\section*{Dew condition for a mixed HF--solvent film}

\subsection*{Statement}

HF and a solvent $s$ form an ideal-gas vapour with partial pressures $p_{\mathrm{HF}}$ and $p_s$ at temperature $T$. Their liquid is fully miscible, and its chemical potentials are taken as independent of pressure. With $x$ the mole fraction of HF in the liquid and $P_i^*$ the saturation pressure of pure liquid $i$, the activity coefficients are
\begin{equation}
\ln\gamma_{\mathrm{HF}}=A(1-x)^2,\qquad \ln\gamma_s=Ax^2,\qquad A\le 0 .
\label{eq:gamma}
\end{equation}
The oxide is an inert flat wall. Surface energies and etch products are left out. ``Condenses'' means that forming bulk liquid lowers the free energy.

\textbf{Ideal film} ($A=0$). The dew boundary is
\begin{equation}
S\equiv\frac{p_{\mathrm{HF}}}{P_{\mathrm{HF}}^*}+\frac{p_s}{P_s^*}=1,
\qquad x=\frac{p_{\mathrm{HF}}}{P_{\mathrm{HF}}^*}\ \mbox{at onset},
\label{eq:ideal}
\end{equation}
and liquid condenses for $S>1$.

\textbf{Negative deviations} ($A<0$). The dew boundary is
\begin{equation}
\frac{p_{\mathrm{HF}}}{\gamma_{\mathrm{HF}}P_{\mathrm{HF}}^*}+\frac{p_s}{\gamma_sP_s^*}=1,
\qquad x=\frac{p_{\mathrm{HF}}}{\gamma_{\mathrm{HF}}P_{\mathrm{HF}}^*},
\label{eq:real}
\end{equation}
with both coefficients taken at the onset composition $x$. At fixed vapour composition it lies at a lower total pressure than the ideal boundary.

\subsection*{Setting}

A model HF--methanol vapour stands over TEOS oxide at 308.15\,K. The total pressure is $P=70$\,kPa and the HF mole fraction in the vapour is $y=0.8$, so $p_{\mathrm{HF}}=yP$ and $p_s=(1-y)P$. The assumed parameters are $P_{\mathrm{HF}}^*=170$\,kPa, $P_s^*=28$\,kPa and $A=-2$. All results below belong to this model.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} Setting $S=1$ gives the pressure
\begin{equation}
P_{\mathrm{id}}=\left(\frac{y}{P_{\mathrm{HF}}^*}+\frac{1-y}{P_s^*}\right)^{-1}=84.4\ \mathrm{kPa}.
\label{eq:pid}
\end{equation}
At the set pressure,
\begin{equation}
S=\frac{P}{P_{\mathrm{id}}}=0.829<1\quad\Longrightarrow\quad\mbox{no liquid forms}.
\label{eq:wrong}
\end{equation}
The wrong answer is that the oxide stays dry at 70\,kPa, and at every pressure up to $P_{\mathrm{id}}$.

\subsection*{Symptom}

Take a trial liquid with the ideal onset composition $x_0=yP_{\mathrm{id}}/P_{\mathrm{HF}}^*=0.397$. By (\ref{eq:gamma}), its equilibrium partial pressures $x_i\gamma_iP_i^*$ compare with the supplied ones as follows.

\begin{center}
\begin{tabular}{lcc}
Species & Over trial liquid (kPa) & Supplied (kPa)\\
\hline
HF & 32.6 & 56\\
Methanol & 12.3 & 14
\end{tabular}
\end{center}

Both supplied pressures are higher. Both species therefore lower their free energy by entering the liquid, which contradicts the claim that none forms.

\subsection*{Faulty line}

The fault is the implication in (\ref{eq:wrong}). It applies the criterion for $A=0$ to a liquid with $A<0$. The value of $S$ is correct, but $S<1$ does not ensure a dry surface.

\subsection*{Mended derivation}

Pure liquid $i$ is in equilibrium with its vapour at $P_i^*$. Relative to the pure liquid, the chemical potential of species $i$ is thus $RT\ln(p_i/P_i^*)$ in the vapour and $RT\ln(x_i\gamma_i)$ in the mixture, where $x_{\mathrm{HF}}=x$ and $x_s=1-x$. Forming one mole of liquid from a large vapour reservoir changes the free energy by $RT\phi$, with
\begin{equation}
\phi(x)=x\ln\frac{x\gamma_{\mathrm{HF}}P_{\mathrm{HF}}^*}{p_{\mathrm{HF}}}+(1-x)\ln\frac{(1-x)\gamma_sP_s^*}{p_s}.
\label{eq:phi}
\end{equation}
Liquid condenses if the minimum of $\phi$ is negative. By (\ref{eq:gamma}), the activity coefficients contribute $Ax(1-x)$ to $\phi$, so
\begin{eqnarray}
\phi'(x)&=&\ln\frac{x}{1-x}+A(1-2x)-\ln\frac{p_{\mathrm{HF}}P_s^*}{p_sP_{\mathrm{HF}}^*},
\label{eq:slope}\\
\phi''(x)&=&\frac{1}{x(1-x)}-2A>0 .
\label{eq:curv}
\end{eqnarray}
The slope runs from $-\infty$ at $x=0$ to $+\infty$ at $x=1$, so there is one minimum, at $x_m$. There $\phi'=0$ makes the two logarithms in (\ref{eq:phi}) equal, and each equals $\phi(x_m)$. At onset $\phi(x_m)=0$, hence $p_i=x_i\gamma_iP_i^*$. Solving for $x_i$ and adding gives (\ref{eq:real}).

For $A=0$ the minimum lies at $x_m=p_{\mathrm{HF}}/(P_{\mathrm{HF}}^*S)$ and equals $-\ln S$, which proves (\ref{eq:ideal}).

For $A<0$, evaluate $\phi$ on the ideal boundary $S=1$ at $x_0$. The ideal part vanishes and leaves $\phi(x_0)=Ax_0(1-x_0)<0$, so liquid already condenses there. Multiplying the total pressure by $\lambda$ at fixed $y$ adds $-\ln\lambda$ to $\phi$ at every $x$. The onset pressure therefore obeys
\begin{equation}
P_{\mathrm{on}}\le P_{\mathrm{id}}\,e^{Ax_0(1-x_0)}<P_{\mathrm{id}} .
\label{eq:bound}
\end{equation}

\subsection*{Size of the error}

The root of (\ref{eq:slope}) is $x_m=0.448$, and adding the two equilibrium partial pressures gives
\begin{equation}
P_{\mathrm{on}}=x_m\gamma_{\mathrm{HF}}P_{\mathrm{HF}}^*+(1-x_m)\gamma_sP_s^*=51.7\ \mathrm{kPa}.
\label{eq:pon}
\end{equation}
The ideal boundary overstates the onset pressure by 32.7\,kPa, or 63.1\,\% of the correct value. True onset occurs at $S=0.613$. At the set pressure of 70\,kPa the free energy of condensation is $RT\ln(P_{\mathrm{on}}/P)=-774$\,J/mol. It is negative, so the model oxide is wet where the wrong attempt calls it dry.

The true onset pressure $P_{\mathrm{on}}$ lies below the ideal boundary $P_{\mathrm{id}}$ at every vapour composition shown. Both are plotted against $y$ for $P_{\mathrm{HF}}^*=170$ kPa and $P_s^*=28$ kPa, with $A=-2$ for the true onset. Between the curves liquid condenses although $S<1$, and the set vapour, where the two straight lines cross, lies in this region.

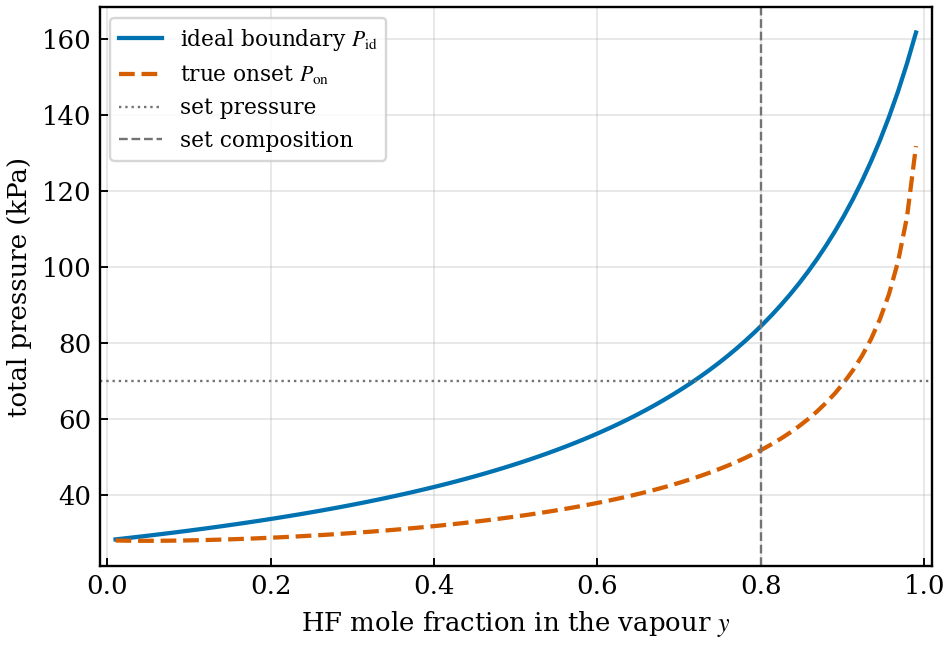

